\section{Anomalous corrugation from a single zone-edge state}

\subsection{Model, conventions and result}

The $\pi$-bonded chains of Si(111)~$2\times1$ are represented here by a model chain. It runs along $x$ with period $a$ and carries two atoms per period, A at $x=na$ and B at $x=na+a/2$, where $n$ is an integer. Each atom has one real orbital, even under reflection in the plane through that atom normal to $x$. The two bonds of an atom along the chain are equal, with hopping energy $t$, and the site energies are $+\Delta$ on A and $-\Delta$ on B, with $\Delta>0$. Neighbouring chains are in phase, and the variation of the state across the chains is dropped, so that all functions depend on $x$ and $z$ alone. The coordinate $z$ points out of the surface, and the potential is constant for $z>0$.

For a wave number $k$ along the chain the Hamiltonian in the basis (A, B) is
\begin{equation}
H(k)=\begin{pmatrix}\Delta & t(1+e^{-ika})\\ t(1+e^{ika}) & -\Delta\end{pmatrix},
\label{eq:H}
\end{equation}
and its eigenvalues follow from $\det(H-E)=0$:
\begin{equation}
E(k)=\pm\sqrt{\Delta^2+4t^2\cos^2(ka/2)} .
\label{eq:band}
\end{equation}
The edges of the gap lie at the zone edge $k=q$, with
\begin{equation}
q=\pi/a .
\end{equation}
There the off-diagonal element vanishes, and each eigenstate lives on one kind of atom. The state at $E=+\Delta$ is a sum of A orbitals with alternating signs. It is real and obeys
\begin{equation}
\psi(-x,z)=\psi(x,z),\qquad \psi(x+a,z)=-\psi(x,z).
\label{eq:sym}
\end{equation}
Setting $x=-a/2$ in both relations gives $\psi(a/2,z)=-\psi(a/2,z)$, so the state has a node above every B atom. The state at $E=-\Delta$ follows by interchanging the roles of A and B, which moves the nodes by $a/2$ to the A atoms.

The tip is described by the Tersoff--Hamann result. At low temperature and small bias, and for an $s$-wave tip, the current is proportional to the local density of states of the sample at the Fermi level, taken at the centre of curvature of the tip. The height $z$ below is the height of that centre. The Fermi level is placed at the upper gap edge, and the zone-edge state is taken to be the one state that contributes. The current is then proportional to
\begin{equation}
\rho(x,z)=\psi^2(x,z),
\end{equation}
up to a factor that does not depend on position. A constant-current scan follows a contour $\rho=\rho_0$.

Let $\Phi$ be the energy of the vacuum level above the state, $m$ the free-electron mass, and
\begin{equation}
\kappa=\sqrt{2m\Phi}/\hbar,\qquad \kappa'=\sqrt{\kappa^2+q^2}.
\label{eq:kappa}
\end{equation}
The result to be derived is
\begin{equation}
z(x)=z_0+\frac{1}{2\kappa'}\ln\left[\cos^2(qx)\right].
\label{eq:main}
\end{equation}
The set current enters through $z_0$ alone, the height of the contour over the A atoms. The shape is therefore the same at every distance, and it has a logarithmic dip at each node.

\subsection{First derivation: lateral Fourier components}

In the vacuum region the one-electron Schr\"odinger equation reads
\begin{equation}
\left(\partial_x^2+\partial_z^2\right)\psi=\kappa^2\psi .
\label{eq:helm}
\end{equation}
A function that changes sign under $x\to x+a$ contains the lateral wave numbers $\pm q,\pm3q,\pm5q,\dots$ Since $\psi$ is even in $x$, the components with opposite wave numbers combine to cosines. Inserting $\cos[(2n+1)qx]\,h(z)$ into Eq.~\eqref{eq:helm} gives
\begin{equation}
h''=\left[\kappa^2+(2n+1)^2q^2\right]h ,
\end{equation}
and the solution that vanishes far from the surface is a decaying exponential. Hence
\begin{equation}
\psi=\sum_{n\ge0}c_n\cos[(2n+1)qx]\,e^{-\kappa_nz},\qquad
\kappa_n=\sqrt{\kappa^2+(2n+1)^2q^2},
\label{eq:series}
\end{equation}
with real $c_n$ and $\kappa_0=\kappa'$. It is assumed that $c_0\neq0$ and that $\sum_n|c_n|$ is finite.

Taking the first term out of the sum gives
\begin{equation}
\psi=c_0\cos(qx)\,e^{-\kappa'z}\left[1+R(x,z)\right],
\end{equation}
\begin{equation}
R(x,z)=\sum_{n\ge1}\frac{c_n}{c_0}\,\frac{\cos[(2n+1)qx]}{\cos(qx)}\,e^{-(\kappa_n-\kappa')z}.
\end{equation}
The rates $\kappa_n$ increase with $n$, so for $z>0$
\begin{equation}
|R(x,z)|\le\frac{e^{-(\kappa_1-\kappa')z}}{|\cos(qx)|}\sum_{n\ge1}\left|\frac{c_n}{c_0}\right| .
\end{equation}
At any fixed $x$ that is not a node, $R$ tends to zero with increasing height.

Squaring $\psi$, setting the square equal to $\rho_0$ and taking the logarithm yields
\begin{equation}
2\kappa'z=\ln\frac{c_0^2}{\rho_0}+\ln\left[\cos^2(qx)\right]+2\ln|1+R| .
\label{eq:log}
\end{equation}
As the set current is lowered, the contour at fixed $x$ moves outward and the last term vanishes. What remains is Eq.~\eqref{eq:main} with
\begin{equation}
z_0=\frac{1}{2\kappa'}\ln\frac{c_0^2}{\rho_0}.
\label{eq:z0}
\end{equation}

The approach to this limit can be read from the term $n=1$. With $\cos3\theta=\cos\theta\,(4\cos^2\theta-3)$ and to first order in $c_1/c_0$, Eq.~\eqref{eq:log} shows that this term shifts the contour by
\begin{equation}
\delta z=\frac{c_1}{c_0\kappa'}\left[4\cos^2(qx)-3\right]e^{-(\kappa_1-\kappa')z}.
\end{equation}
The shift decays over the length $1/(\kappa_1-\kappa')$. If $c_n=0$ for all $n\ge1$, Eq.~\eqref{eq:main} holds at every height $z>0$.

\subsection{Second derivation: a differential equation for the contour}

The second route expands nothing in plane waves. It asks which contour shape can be carried outward unchanged by the Schr\"odinger equation. Let the contours of $\psi$ between two adjacent nodes be rigid translates of one curve $z=f(x)$ with $f(0)=0$. Then $\psi$ depends on $x$ and $z$ through a single variable,
\begin{equation}
\psi(x,z)=g(w),\qquad w=z-f(x).
\end{equation}
The chain rule turns Eq.~\eqref{eq:helm} into
\begin{equation}
\left(1+f'^2\right)g''-f''g'=\kappa^2g ,
\label{eq:gf}
\end{equation}
where primes on $f$ and $g$ denote derivatives with respect to their own arguments.

The function $g$ is found first, on the line $x=0$. Since $\psi$ is even, $f'(0)=0$. With the constant $C=-f''(0)$, Eq.~\eqref{eq:gf} becomes
\begin{equation}
g''+Cg'=\kappa^2g .
\end{equation}
Exponentials $e^{\lambda w}$ solve it if $\lambda^2+C\lambda-\kappa^2=0$. The product of the two roots is $-\kappa^2$, so one root is positive and one is negative. The state must vanish far from the surface, which leaves the negative root. Calling it $-\mu$, with $\mu>0$ still unknown, one has
\begin{equation}
g(w)=g(0)\,e^{-\mu w}.
\end{equation}

Inserting this $g$ into Eq.~\eqref{eq:gf} at arbitrary $x$ gives an equation for the contour itself,
\begin{equation}
\mu^2\left(1+f'^2\right)+\mu f''=\kappa^2 .
\label{eq:contour}
\end{equation}
In terms of $u=\mu f'$ it is a Riccati equation,
\begin{equation}
u'=-\left(P+u^2\right),\qquad P=\mu^2-\kappa^2,\qquad u(0)=0 .
\label{eq:ric}
\end{equation}
The sign of $P$ separates three cases.

If $P=0$, the solution is $u=0$. The contour is flat and $\psi$ has no node.

If $P=-p^2<0$, the solution is $u=p\tanh(px)$. Then $f=\ln[\cosh(px)]/\mu$ is finite at every $x$, and $\psi$ again has no node.

If $P=p^2>0$, the solution is
\begin{equation}
u=-p\tan(px),\qquad f(x)=\frac{1}{\mu}\ln[\cos(px)],\qquad |x|<\frac{\pi}{2p}.
\end{equation}
At the ends of this interval $f\to-\infty$, hence $w\to\infty$ and $\psi\to0$. These are the nodes.

Equation~\eqref{eq:sym} requires a node at $x=a/2$ and so excludes the first two cases. With no node between $x=0$ and $x=a/2$, the third case gives $\pi/(2p)=a/2$, that is, $p=\pi/a=q$. The definition of $P$ then fixes the decay rate,
\begin{equation}
\mu^2=\kappa^2+q^2=\kappa'^2 .
\end{equation}
A contour of $\psi^2$ is a contour of $|\psi|$, and $|\psi|$ has period $a$. Writing $\ln[\cos(qx)]=\frac12\ln[\cos^2(qx)]$ extends $f$ to all $x$ outside the nodes, and $z=z_0+f(x)$ is Eq.~\eqref{eq:main}.

\subsection{Shape of the dips}

Let $d(x)=z_0-z(x)$ be the drop of the contour below its crest. At a small distance $\xi$ from a node, $\cos^2(qx)=\sin^2(q\xi)\approx q^2\xi^2$, and
\begin{equation}
d\approx\frac{1}{\kappa'}\ln\frac{1}{q|\xi|}.
\end{equation}
The drop grows without bound, but its Fourier components are finite. From $4\cos^2\theta=|1+e^{2i\theta}|^2$ and the series of the logarithm,
\begin{equation}
z(x)=z_0-\frac{\ln2}{\kappa'}+\frac{1}{\kappa'}\sum_{j\ge1}\frac{(-1)^{j+1}}{j}\cos(2jqx)
\label{eq:fourier}
\end{equation}
away from the nodes. The component with the period of the chain has the amplitude $1/\kappa'$ at every set current.

Both derivations use the vacuum equation, so the contour is determined where $z(x)>0$, which means
\begin{equation}
|\cos(qx)|>e^{-\kappa'z_0}.
\end{equation}
The excluded strip around each node narrows as $z_0$ grows.

For numbers, $\Phi$ is set to the compiled work function of polycrystalline silicon, 4.82 eV (Tran 2019); its use for the chain surface is an assumption of the model. The period is assumed to be $a=0.4$ nm. Then $\kappa=11.2$ nm$^{-1}$, $q=7.85$ nm$^{-1}$ and $\kappa'=13.7$ nm$^{-1}$. The component $n=1$ in Eq.~\eqref{eq:series} dies out relative to the leading one over 0.0807 nm. By Eq.~\eqref{eq:z0}, a tenfold reduction of the current raises the whole contour by $\ln10/(2\kappa')=0.0839$ nm and leaves its shape as it was.

\subsection{Contrast with a zone-centre state}

The corrugation is anomalous in comparison with that of a state at $k=0$. Keep the two lowest components of such a state,
\begin{equation}
\psi_{\rm c}=e^{-\kappa z}+b\cos(2qx)\,e^{-\kappa_{\rm G}z},\qquad \kappa_{\rm G}=\sqrt{\kappa^2+4q^2},
\end{equation}
with the same $\Phi$. To first order in $b$ the contour of $\psi_{\rm c}^2$ is displaced by $-\,b\,\partial_b\psi_{\rm c}^2/\partial_z\psi_{\rm c}^2$, with both derivatives taken at $b=0$. Its height difference from crest to trough is
\begin{equation}
D_{\rm c}=\frac{2|b|}{\kappa}\,e^{-(\kappa_{\rm G}-\kappa)z}.
\end{equation}
This corrugation decays exponentially with distance, because its uniform component decays more slowly than its modulated one. The zone-edge state has no uniform component in its amplitude. Its density, $\cos^2(qx)=\frac12[1+\cos(2qx)]$, has a uniform and a modulated part that decay at the same rate $2\kappa'$. For an assumed $b=1$ and a height of 0.6 nm, $D_{\rm c}=0.00140$ nm. The zone-edge contour drops by more than this, 0.0253 nm, between $x=0$ and $x=a/4$.

\subsection{Cut-off by a background}

Let other states at the Fermi level add a laterally uniform density with the decay rate of zero lateral wave number:
\begin{equation}
\rho=A\cos^2(qx)\,e^{-2\kappa'z}+B\,e^{-2\kappa z}.
\end{equation}
Let $z_{\rm c}$ be the height of the contour at the crest, and let
\begin{equation}
\beta=\frac{B}{A}\,e^{2(\kappa'-\kappa)z_{\rm c}}
\label{eq:beta}
\end{equation}
be the ratio of background to zone-edge density there. Equating $\rho$ at the crest to $\rho$ at $z=z_{\rm c}-d$ gives
\begin{equation}
\cos^2(qx)\,e^{2\kappa'd}+\beta\,e^{2\kappa d}=1+\beta .
\label{eq:bgcontour}
\end{equation}
At a node the first term vanishes, and the depth of the dip is finite:
\begin{equation}
D=\frac{1}{2\kappa}\ln\left(1+\frac1\beta\right).
\label{eq:D}
\end{equation}

Since $\kappa'>\kappa$, the ratio $\beta$ grows with $z_{\rm c}$ and the depth falls. The background thus limits the dips and also ends the independence of distance. For $\beta\gg1$ the depth tends to $1/(2\kappa\beta)$, which decays as $e^{-2(\kappa'-\kappa)z_{\rm c}}$. If the background decayed at the rate $2\kappa'$ instead, $\beta$ would be a constant and
\begin{equation}
d(x)=\frac{1}{2\kappa'}\ln\frac{1+\beta}{\cos^2(qx)+\beta}
\end{equation}
would hold at every distance.

With an assumed $\beta=0.01$ at $z_{\rm c}=0.6$ nm, Eq.~\eqref{eq:D} gives $D=0.205$ nm. At $z_{\rm c}=0.8$ nm the ratio has risen to 0.0269 and the depth has fallen to 0.162 nm. The two densities at the crest are equal at $z_{\rm c}=1.53$ nm.

\subsection{Cut-off by a tip of finite width}

The width of the tip acts in two ways, depending on whether amplitudes or currents add. Consider first one tip orbital that is a superposition of $s$ waves at equal height, displaced laterally by $s$ with a normalised Gaussian weight of standard deviation $\sigma$. The tunnelling matrix element is linear in the tip orbital, so the amplitude is averaged:
\begin{equation}
\left\langle\cos[q(x-s)]\right\rangle=e^{-q^2\sigma^2/2}\cos(qx).
\end{equation}
The factor in front shifts $z_0$. The nodes and the shape in Eq.~\eqref{eq:main} survive.

Now let the displaced $s$ waves be separate tip states whose currents add with the same weight. The density is averaged,
\begin{equation}
\left\langle\cos^2[q(x-s)]\right\rangle=\frac12\left[1+M\cos(2qx)\right],\qquad M=e^{-2q^2\sigma^2},
\end{equation}
and the contour becomes
\begin{equation}
d(x)=\frac{1}{2\kappa'}\ln\frac{1+M}{1+M\cos(2qx)} .
\label{eq:tip}
\end{equation}
Its largest value, at the nodes, is
\begin{equation}
D_{\rm t}=\frac{1}{2\kappa'}\ln\left[\coth(q^2\sigma^2)\right].
\end{equation}
This cut-off does not depend on distance, since both parts of the averaged density decay at the rate $2\kappa'$. Table~\ref{tab:drop} compares the contours for an assumed $\sigma=0.05$ nm.

The lateral position $x/a$ runs from the crest above an A atom to just short of the node at $x/a=1/2$, and the height $-d$ relative to the crest is plotted for $\Phi=4.82$ eV and $a=0.4$ nm, with $\beta=0.01$ at $z_{\rm c}=0.6$ nm for the background and $\sigma=0.05$ nm for the tip width. The background contour stays close to that of the single state until near the node, where it levels off while the single-state contour keeps falling. The tip width makes the dip shallower and rounds it over a wider range of $x$.

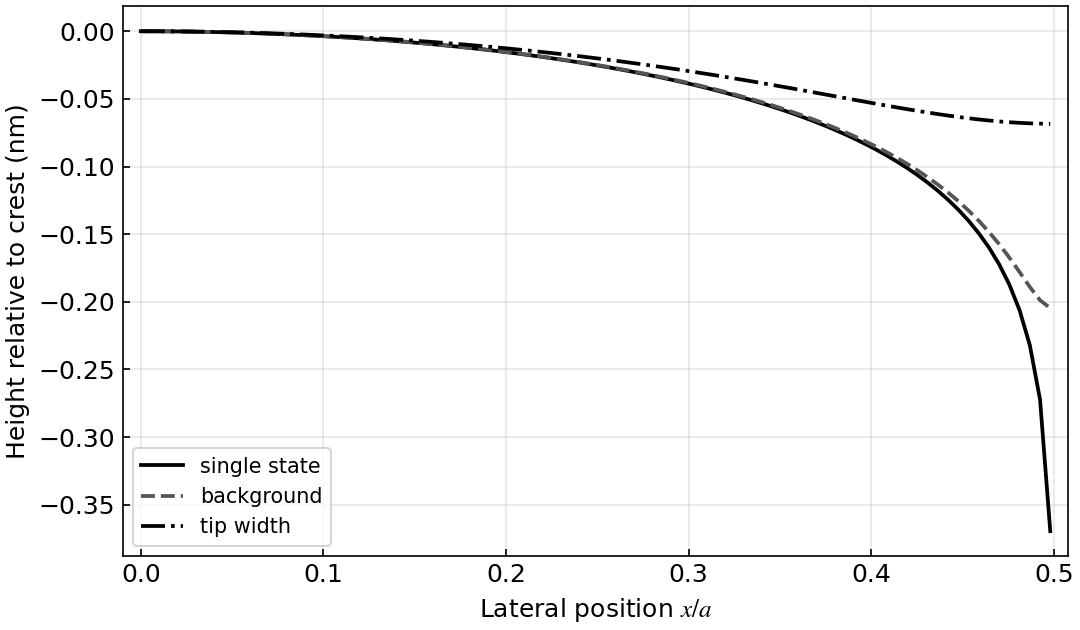

\begin{table}
\caption{Drop $d$ of the model contour below its crest, in nm: single state, Eq.~\eqref{eq:main}; with background, Eq.~\eqref{eq:bgcontour}, at $z_{\rm c}=0.6$ nm; with added tip currents and no background, Eq.~\eqref{eq:tip}.}
\label{tab:drop}
\begin{tabular}{cccc}
$x/a$ & single state & background & tip width\\
$1/4$ & 0.0253 & 0.0250 & 0.0201\\
$2/5$ & 0.0856 & 0.0835 & 0.0530\\
$9/20$ & 0.135 & 0.128 & 0.0638\\
$1/2$ & unbounded & 0.205 & 0.0684
\end{tabular}
\end{table}

\subsection{What each route assumes}

Both routes assume that the current is proportional to the density of one state at one point, as for an $s$-wave tip at low temperature and small bias. Both take the potential to be constant in the vacuum region, drop the variation across the chains, and use a real state with the symmetry of Eq.~\eqref{eq:sym}. That symmetry rests on equal bonds along the chain and on the reflection plane through each atom.

The first route further assumes that the component with wave number $q$ is present, $c_0\neq0$, and that the sum of the $|c_n|$ is finite. It does not presuppose rigid contours. It derives them, as the limit of low set current at fixed $x$ outside the nodes, or at every height in vacuum if the higher components are absent.

The second route assumes from the start that the contours are rigid translates of one curve, and that no node lies between $x=0$ and $x=a/2$. It presupposes neither a cosine nor an exponential. The exponential follows from the equation on the line above an A atom, the cosine from the Riccati equation, and the decay rate $\kappa'$ from the position of the node. What it leaves open is how a state with higher components approaches the rigid shape, which the first route supplies.